\section{The scalar Feynman propagator: proper-time form and Yukawa limit}

\subsection{Premises and conventions}

Units with $\hbar=c=1$ are used until the last subsection. The metric has signature $(+,-,-,-)$, so that for $x=(t,\mathbf x)$ and $p=(p^0,\mathbf p)$ one has $px=p^0t-\mathbf p\cdot\mathbf x$, $p^2=(p^0)^2-\mathbf p^2$ and $\Box=\partial_t^2-\nabla^2$. The subject is a free real scalar field of mass $m>0$ with Lagrangian density
\begin{equation}
\mathcal L_0=\tfrac12(\partial_t\phi)^2-\tfrac12(\nabla\phi)^2-\tfrac12m^2\phi^2 .
\end{equation}
With $\omega=\sqrt{\mathbf p^2+m^2}$, canonical quantisation gives the mode expansion
\begin{equation}
\phi(x)=\int\!\frac{d^3p}{(2\pi)^3}\frac{1}{\sqrt{2\omega}}
\left(a_{\mathbf p}e^{-i\omega t+i\mathbf p\cdot\mathbf x}
+a^\dagger_{\mathbf p}e^{i\omega t-i\mathbf p\cdot\mathbf x}\right),
\end{equation}
\begin{equation}
[a_{\mathbf p},a^\dagger_{\mathbf q}]=(2\pi)^3\delta^3(\mathbf p-\mathbf q),\qquad
[a_{\mathbf p},a_{\mathbf q}]=0,\qquad a_{\mathbf p}|0\rangle=0 .
\end{equation}
The vacuum is normalised, $\langle0|0\rangle=1$. The Feynman propagator is defined without an extra factor of $i$:
\begin{equation}
D(x)=\langle0|T\,\phi(x)\phi(0)|0\rangle ,
\end{equation}
where $T$ places the operator with the later time on the left. Equations between propagators are equations between distributions: they hold after multiplication by a smooth, rapidly decreasing test function and integration. The massless case is defined by the limit $m\to0^+$ of the results.

\subsection{From the vacuum expectation value to the momentum integral}

In $\langle0|\phi(x)\phi(0)|0\rangle$ the annihilation part of the left operator and the creation part of the right operator alone contribute. Their commutator gives
\begin{equation}
\langle0|\phi(x)\phi(0)|0\rangle=\int\!\frac{d^3p}{(2\pi)^3}\frac{1}{2\omega}
e^{-i\omega t+i\mathbf p\cdot\mathbf x}.
\end{equation}
The opposite order, which applies for $t<0$, gives the same expression with $x$ replaced by $-x$. Changing the integration variable from $\mathbf p$ to $-\mathbf p$ in it restores the factor $e^{i\mathbf p\cdot\mathbf x}$ and leaves $e^{+i\omega t}=e^{-i\omega|t|}$. Both time orders are therefore contained in
\begin{equation}
D(t,\mathbf x)=\int\!\frac{d^3p}{(2\pi)^3}\,e^{i\mathbf p\cdot\mathbf x}\,
\frac{e^{-i\omega|t|}}{2\omega}.
\label{eq:threed}
\end{equation}

The time-dependent factor can be written as an integral over an independent variable $p^0$. For $\varepsilon>0$ consider
\begin{equation}
h_\varepsilon(t)=\int_{-\infty}^{\infty}\frac{dp^0}{2\pi}\,
\frac{i\,e^{-ip^0t}}{(p^0)^2-\omega^2+i\varepsilon}.
\end{equation}
The poles lie at $p^0=\pm E$, where $E=\sqrt{\omega^2-i\varepsilon}$ is the root with $\mathrm{Re}\,E>0$ and $\mathrm{Im}\,E<0$. Thus $+E$ is below the real axis and $-E$ is above it.

For $t>0$ the factor $e^{-ip^0t}$ decreases in the lower half-plane. The contour is closed there, runs clockwise and encloses $+E$:
\begin{equation}
h_\varepsilon(t)=-2\pi i\cdot\frac{i}{2\pi}\,\frac{e^{-iEt}}{2E}
=\frac{e^{-iEt}}{2E}.
\end{equation}
For $t<0$ the contour is closed in the upper half-plane, runs counterclockwise and encloses $-E$:
\begin{equation}
h_\varepsilon(t)=2\pi i\cdot\frac{i}{2\pi}\,\frac{e^{iEt}}{-2E}
=\frac{e^{iEt}}{2E}.
\end{equation}
The integrand falls as $(p^0)^{-2}$, so the arcs contribute nothing in the limit of infinite radius, and $h_\varepsilon$ is continuous at $t=0$. For every real $t$,
\begin{equation}
h_\varepsilon(t)=\frac{e^{-iE|t|}}{2E},\qquad
|h_\varepsilon(t)|\le\frac1{2|E|}\le\frac1{2\omega}.
\end{equation}
The last inequality follows from $|E|^2=\sqrt{\omega^4+\varepsilon^2}\ge\omega^2$. The bound does not depend on $\varepsilon$, so dominated convergence permits the limit $\varepsilon\to0^+$ after integration against a test function. Insertion into (\ref{eq:threed}) gives
\begin{equation}
\boxed{\;\langle0|T\phi(x)\phi(0)|0\rangle
=\lim_{\varepsilon\to0^+}\int\!\frac{d^4p}{(2\pi)^4}\,
\frac{i\,e^{-ipx}}{p^2-m^2+i\varepsilon}\;}
\label{eq:feyn}
\end{equation}
with the $p^0$ integral done first.

\subsection{The differential equation}

Let $h(t)=e^{-i\omega|t|}/(2\omega)$. Its first derivative is
\begin{equation}
h'(t)=-\tfrac{i}{2}\,\mathrm{sgn}(t)\,e^{-i\omega|t|},
\end{equation}
which jumps from $+i/2$ to $-i/2$ at $t=0$. The jump of $-i$ contributes $-i\delta(t)$ to the second derivative, and away from $t=0$ one has $h''=-\omega^2h$. Hence
\begin{equation}
(\partial_t^2+\omega^2)\,h(t)=-i\,\delta(t).
\end{equation}
Acting on $e^{i\mathbf p\cdot\mathbf x}$, the operator $-\nabla^2+m^2$ gives the factor $\omega^2$. Applied to (\ref{eq:threed}) this yields
\begin{equation}
(\Box+m^2)D(x)=-i\,\delta(t)\int\!\frac{d^3p}{(2\pi)^3}e^{i\mathbf p\cdot\mathbf x}
=-i\,\delta^4(x).
\end{equation}

\subsection{Euclidean continuation and proper time}

For $t>0$ the exponential in (\ref{eq:threed}) is $e^{-i\omega t}$. If $t$ acquires a negative imaginary part, this factor decays exponentially in $|\mathbf p|$; the integral then converges absolutely and is analytic in $t$. Setting $t=-i\tau$ with $\tau>0$, and extending the result to $\tau<0$ as an even function, defines the Euclidean propagator
\begin{equation}
G(\tau,\mathbf x)=\int\!\frac{d^3p}{(2\pi)^3}\,e^{i\mathbf p\cdot\mathbf x}\,
\frac{e^{-\omega|\tau|}}{2\omega}.
\label{eq:euc}
\end{equation}
The $\tau$ derivative of $e^{-\omega|\tau|}/(2\omega)$ jumps by $-1$ at $\tau=0$, so that $(-\partial_\tau^2-\nabla^2+m^2)G=\delta(\tau)\delta^3(\mathbf x)$.

The proper-time form rests on the identity
\begin{equation}
\frac{e^{-\omega\tau}}{2\omega}=\int_0^\infty\!\frac{ds}{\sqrt{4\pi s}}\,
e^{-\omega^2s-\tau^2/(4s)},\qquad \omega,\tau>0 .
\label{eq:key}
\end{equation}
To prove it, put $s=u^2$ on the right and complete the square in the exponent:
\begin{equation}
\omega^2u^2+\frac{\tau^2}{4u^2}=\left(\omega u-\frac{\tau}{2u}\right)^2+\omega\tau .
\end{equation}
The right side of (\ref{eq:key}) becomes $\pi^{-1/2}e^{-\omega\tau}K$ with
\begin{equation}
K=\int_0^\infty du\,e^{-(\omega u-\tau/2u)^2}.
\end{equation}
The substitution $u\to\tau/(2\omega u)$ reverses the sign of the bracket, which is squared, and gives
\begin{equation}
K=\int_0^\infty du\,\frac{\tau}{2\omega u^2}\,e^{-(\omega u-\tau/2u)^2}.
\end{equation}
Take half the sum of the two expressions and use $v=\omega u-\tau/(2u)$, which increases from $-\infty$ to $\infty$ and has $dv=(\omega+\tau/2u^2)\,du$:
\begin{equation}
K=\frac1{2\omega}\int_{-\infty}^{\infty}dv\,e^{-v^2}=\frac{\sqrt\pi}{2\omega}.
\end{equation}
This proves (\ref{eq:key}).

Insert (\ref{eq:key}) into (\ref{eq:euc}) for $\tau\ne0$. The double integral over $s$ and $\mathbf p$ converges absolutely, because integrating the modulus over $s$ first leaves $e^{-\omega|\tau|}/(2\omega)$, which is integrable over $\mathbf p$. The order may be exchanged by Fubini's theorem. With $\omega^2=\mathbf p^2+m^2$, $r=|\mathbf x|$ and the Gaussian integral
\begin{equation}
\int\!\frac{d^3p}{(2\pi)^3}\,e^{-s\mathbf p^2+i\mathbf p\cdot\mathbf x}
=\frac{e^{-r^2/(4s)}}{(4\pi s)^{3/2}},
\label{eq:gauss}
\end{equation}
the result is
\begin{equation}
\boxed{\;G(x_E)=\int_0^\infty\!\frac{ds}{(4\pi s)^2}\,
e^{-m^2s-x_E^2/(4s)},\qquad x_E^2=\tau^2+r^2\;}
\label{eq:proper}
\end{equation}
The variable $s$ is the proper time, here with the dimension of length squared. The right side is continuous for $x_E\neq0$ and supplies the value at $\tau=0$, $r>0$.

Write $\rho_E=\sqrt{x_E^2}$ and substitute $s=(\rho_E/2m)e^u$. The exponent becomes $-m\rho_E\cosh u$ and $ds/s^2=(2m/\rho_E)e^{-u}du$. Since $\int_{-\infty}^{\infty}e^{-u-z\cosh u}du=2K_1(z)$, where $K_1$ is the modified Bessel function,
\begin{equation}
G=\frac{m}{4\pi^2\rho_E}K_1(m\rho_E).
\end{equation}
In the massless limit the integrand of (\ref{eq:proper}) increases monotonically to its value at $m=0$. With $w=1/s$,
\begin{equation}
\lim_{m\to0^+}G=\frac1{16\pi^2}\int_0^\infty dw\,e^{-x_E^2w/4}
=\frac1{4\pi^2x_E^2}.
\end{equation}

\subsection{The static limit of the propagator}

A source that does not depend on time selects zero frequency. Define
\begin{equation}
Y(r)=\int_{-\infty}^{\infty}d\tau\,G(\tau,\mathbf x).
\end{equation}
For $r>0$ the integrand in (\ref{eq:proper}) is positive, so the $\tau$ integral may be done first. It equals $\int d\tau\,e^{-\tau^2/(4s)}=\sqrt{4\pi s}$, and
\begin{equation}
Y(r)=\int_0^\infty\!\frac{ds}{(4\pi s)^{3/2}}\,e^{-m^2s-r^2/(4s)}.
\label{eq:yproper}
\end{equation}
This integral follows from (\ref{eq:key}). Replace $\omega$ by $m$ and $\tau$ by $r$ there, and differentiate with respect to $r$:
\begin{equation}
-\frac{e^{-mr}}2=-\frac r2\int_0^\infty\!\frac{ds}{s\sqrt{4\pi s}}\,e^{-m^2s-r^2/(4s)}.
\end{equation}
The integral on the right is $4\pi Y(r)$, and therefore
\begin{equation}
Y(r)=\frac{e^{-mr}}{4\pi r}.
\label{eq:yuk}
\end{equation}

The Fourier transform of $Y$ is needed below. By (\ref{eq:yproper}), $\int d^3x\,Y=\int_0^\infty ds\,e^{-m^2s}=1/m^2$, so $Y$ is integrable and the orders of integration may be exchanged:
\begin{equation}
\int d^3x\,e^{-i\mathbf p\cdot\mathbf x}\,Y(r)
=\int_0^\infty ds\,e^{-(m^2+\mathbf p^2)s}=\frac1{\omega^2}.
\label{eq:yft}
\end{equation}

The same function is the zero-frequency part of the real-time propagator. With a convergence factor $e^{-\eta|t|}$, $\eta>0$,
\begin{equation}
\int_{-\infty}^{\infty}dt\,e^{-\eta|t|}\,\frac{e^{-i\omega|t|}}{2\omega}
=\frac1{\omega(\eta+i\omega)}\;\longrightarrow\;-\frac{i}{\omega^2}
\qquad(\eta\to0^+).
\end{equation}
Comparison with (\ref{eq:yft}) gives $\int dt\,D(t,\mathbf x)=-iY(r)$. This agrees with setting $p^0=0$ in (\ref{eq:feyn}), where the integrand becomes $i/(-\mathbf p^2-m^2)=-i/\omega^2$.

\subsection{Energy of two static sources}

Add the interaction $\mathcal L_{\rm int}=\rho(\mathbf x)\phi(x)$, where $\rho$ is a real, smooth, time-independent source of compact support. It contains no time derivative of $\phi$, so it contributes $-\int d^3x\,\rho\phi$ to the Hamiltonian. Let $\tilde\rho(\mathbf p)=\int d^3x\,e^{-i\mathbf p\cdot\mathbf x}\rho(\mathbf x)$. With the vacuum energy of the free field set to zero,
\begin{equation}
H=\int\!\frac{d^3p}{(2\pi)^3}\left[\omega\,a^\dagger_{\mathbf p}a_{\mathbf p}
-\frac{\tilde\rho^*a_{\mathbf p}+\tilde\rho\,a^\dagger_{\mathbf p}}{\sqrt{2\omega}}\right].
\end{equation}
Define the shifted operator $b_{\mathbf p}=a_{\mathbf p}-c_{\mathbf p}$ with $c_{\mathbf p}=\tilde\rho/(\sqrt2\,\omega^{3/2})$. Then $\omega c_{\mathbf p}=\tilde\rho/\sqrt{2\omega}$ and $\omega|c_{\mathbf p}|^2=|\tilde\rho|^2/(2\omega^2)$, so completing the square gives
\begin{equation}
H=\int\!\frac{d^3p}{(2\pi)^3}\,\omega\,b^\dagger_{\mathbf p}b_{\mathbf p}
-\frac12\int\!\frac{d^3p}{(2\pi)^3}\frac{|\tilde\rho(\mathbf p)|^2}{\omega^2}.
\end{equation}
The $b_{\mathbf p}$ obey the same commutation relations as the $a_{\mathbf p}$. For $m>0$ the integral $\int d^3p\,|c_{\mathbf p}|^2$ is finite, so the coherent state with $a_{\mathbf p}|c\rangle=c_{\mathbf p}|c\rangle$ is normalisable. It satisfies $b_{\mathbf p}|c\rangle=0$ and is the ground state, because the first term of $H$ is non-negative. By (\ref{eq:yft}) its energy is
\begin{equation}
E[\rho]=-\frac12\int d^3x\,d^3y\;\rho(\mathbf x)\,Y(|\mathbf x-\mathbf y|)\,\rho(\mathbf y).
\end{equation}

Now let $\rho=\rho_1+\rho_2$, with $\rho_i$ concentrated around $\mathbf x_i$ and $\int d^3x\,\rho_i=g_i$. The interaction energy is what remains after the energies of the separate sources are subtracted:
\begin{equation}
V=E[\rho_1+\rho_2]-E[\rho_1]-E[\rho_2]
=-\int d^3x\,d^3y\;\rho_1(\mathbf x)\,Y(|\mathbf x-\mathbf y|)\,\rho_2(\mathbf y).
\end{equation}
The two equal cross terms have cancelled the factor $\tfrac12$. Take $\rho_i=g_if_i$ with $f_i\ge0$ and let the supports shrink to the points $\mathbf x_i$ at fixed separation $r=|\mathbf x_1-\mathbf x_2|>0$. Since $Y$ is continuous away from the origin,
\begin{equation}
\boxed{\;V(r)=-g_1g_2\,\frac{e^{-mr}}{4\pi r}\;}
\label{eq:V}
\end{equation}
The force is attractive for $g_1g_2>0$. As $m\to0^+$ at fixed $r$, the potential tends to $-g_1g_2/(4\pi r)$.

\subsection{The massless limit and the Coulomb potential in hydrogen}

In SI units let the exchanged particle have mass $M$ and define $\lambda=\hbar/(Mc)$. The couplings $g_i$ are dimensionless, and (\ref{eq:V}) reads
\begin{equation}
V(r)=-\frac{g_1g_2\,\hbar c}{4\pi}\,\frac{e^{-r/\lambda}}r .
\end{equation}
Coulomb's law for charges $q_1,q_2$ is $q_1q_2/(4\pi\varepsilon_0r)$, with the opposite sign: like charges repel, whereas like scalar couplings attract. For the proton and electron $q_1q_2=-e^2$, and the Coulomb potential is $V_C=-\alpha\hbar c/r$ with $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$. The massless scalar potential coincides with it if $g_1g_2=4\pi\alpha$.

Consider a model atom in which $V_C$ is replaced by the scalar potential with this coupling,
\begin{equation}
V_Y(r)=-\alpha\hbar c\,\frac{e^{-r/\lambda}}r .
\end{equation}
Both atoms are described by the non-relativistic Schr\"odinger equation for spinless point particles with reduced mass $\mu=m_em_p/(m_e+m_p)$. The Coulomb ground state and its energy are
\begin{equation}
\psi(r)=\frac{e^{-r/a}}{\sqrt{\pi a^3}},\qquad a=\frac{\hbar}{\mu c\alpha},\qquad
E_C=-\tfrac12\mu c^2\alpha^2 .
\end{equation}

The ground-state energy $E_Y$ of the model atom can be enclosed between two bounds. First, $V_Y\ge V_C$ at every $r$, so the variational principle gives $E_Y\ge E_C$. Second, $\psi$ is an admissible trial function for the model atom, so $E_Y\le E_C+\Delta$ with $\Delta=\langle\psi|V_Y-V_C|\psi\rangle$. The required mean value is
\begin{equation}
\left\langle\frac{e^{-r/\lambda}}r\right\rangle
=\frac4{a^3}\int_0^\infty dr\,r\,e^{-(2/a+1/\lambda)r}
=\frac{4}{a^3(2/a+1/\lambda)^2}
=\frac1a\left(1+\frac a{2\lambda}\right)^{-2}.
\end{equation}
Its value for $\lambda\to\infty$ is $\langle1/r\rangle=1/a$, and hence
\begin{equation}
E_C\le E_Y\le E_C+\Delta,\qquad
\Delta=\frac{\alpha\hbar c}a\left[1-\left(1+\frac a{2\lambda}\right)^{-2}\right].
\label{eq:bounds}
\end{equation}
Since $\Delta\to0$ as $\lambda\to\infty$, the ground-state energy converges to the Coulomb value in the massless limit. The inequality $1-e^{-x}<x$ for $x>0$, applied with $x=r/\lambda$ before averaging, also gives $\Delta<\alpha\hbar c/\lambda=\alpha Mc^2$.

The upper bound on $E_Y$ falls towards the constant lower bound as the exchanged particle becomes lighter. The two bounds of (\ref{eq:bounds}) are plotted against its rest energy $Mc^2$ on a logarithmic scale, with the coupling fixed at $g_1g_2=4\pi\alpha$ and the reduced mass $\mu$ at its hydrogen value. The ground-state energy of the model atom lies between the curves, so it is tightly enclosed for a light particle and only loosely for a heavy one.

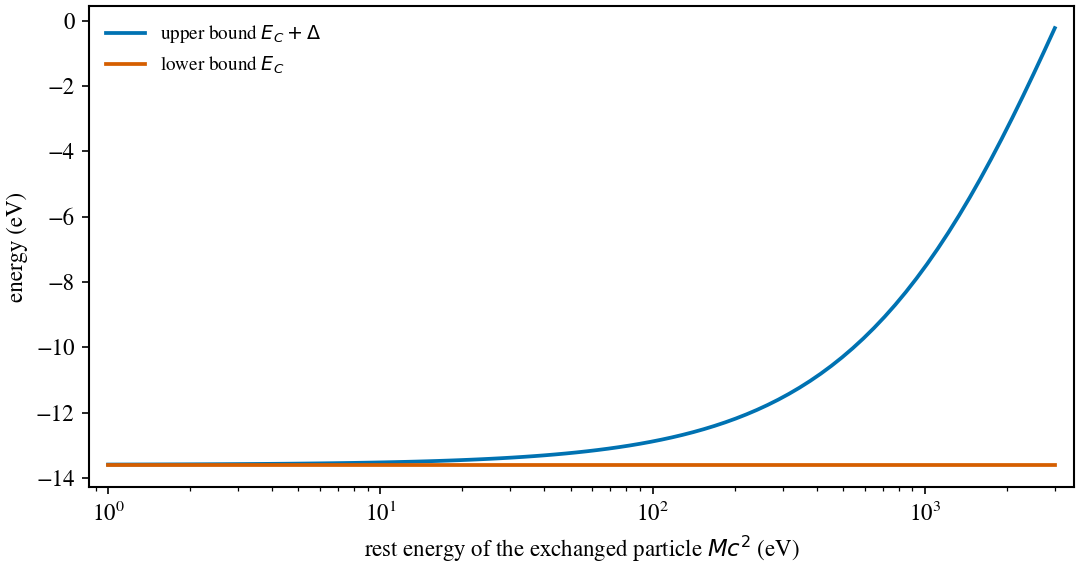

For the numerical illustration, the exchanged particle has an assumed rest energy $Mc^2$ of 10 eV. Its range is $\lambda=\hbar c/(Mc^2)$, or 19.7 nm, while the length $a$ is 0.05295 nm. At $r=a$ the strength of the scalar potential is below that of the Coulomb potential by the fraction $1-e^{-a/\lambda}$, which is 0.268 per cent.

The Coulomb binding energy $-E_C$ is 13.5983 eV. Equation (\ref{eq:bounds}) gives $\Delta$ as 0.0728 eV, below the simpler bound $\alpha Mc^2$ of 0.0730 eV. The binding energy $-E_Y$ of the model atom therefore lies between 13.5255 eV and 13.5983 eV.